# How far a square-root law reaches

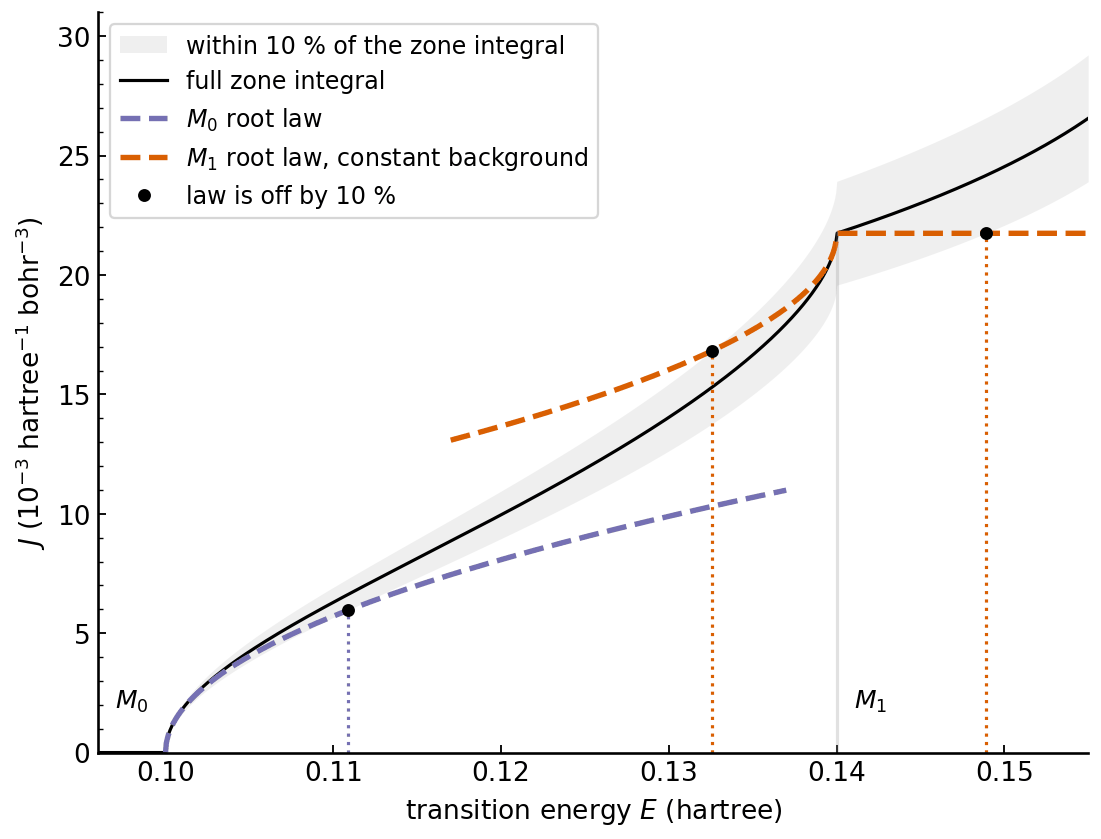

The joint density of states $J(E)$ counts, per volume and energy, the vertical transitions of energy $E$ between a filled and an empty band. The black curve is its full Brillouin-zone integral for a model band, a sum of three cosines with round parameters. Near energies where the transition energy is stationary in $\mathbf k$, a short formula can replace the integral.

At the minimum $M_0$, with energy $E_0=0.10$ hartree, the formula is $J=A\sqrt{E-E_0}$. At the first saddle $M_1$, with energy $E_1=0.14$ hartree, it is

$$J=J_1-A\sqrt{E_1-E}\quad(E<E_1),\qquad J=J_1\quad(E>E_1),$$

where $J_1$ is the height of the kink. The constant $A$ depends only on the band curvatures at the stationary point, and here it is the same for both.

Suppose an error of 10 % is acceptable. A law may then be used as long as it stays inside the grey band, and the black dots mark where it leaves. The minimum law lasts for about 0.011 hartree (0.3 eV), roughly a quarter of the way to the saddle. The saddle law holds over a window about 0.016 hartree wide, divided unequally by the kink. Between the first two dots neither law qualifies, and that stretch is more than half of the interval from $M_0$ to $M_1$.

The two dots on the orange curve also show what the saddle law lacks. On the left the law runs above the black curve; on the right it runs below. An error that changes sign at the kink suggests a background that is sloped, where the law has it constant. The left dot gives an estimate of the slope: the law is too high by about 1.5 axis units at a distance of about 0.007 hartree, so the background rises by roughly 200 axis units per hartree.

Now test this slope well outside the window, at $E=0.12$ hartree. The orange curve stands near 13.7 there. The sloped background lowers it by $200\times0.02=4$, to 9.7. Compare that with the black curve at the same energy: the corrected law is back inside the grey band, in the stretch where both simple laws had failed. The root term was serviceable all along; the flat background set the limit.

For a stricter tolerance the windows shrink about in proportion, because the leading relative error of each law grows linearly with distance from its stationary point. At 1 %, each law is good for only about 0.001 hartree on any side where it applies.

These ranges belong to this band. If all three cosine amplitudes are multiplied by a common factor, the ranges are multiplied by it too; if their ratios change, the ranges must be determined afresh.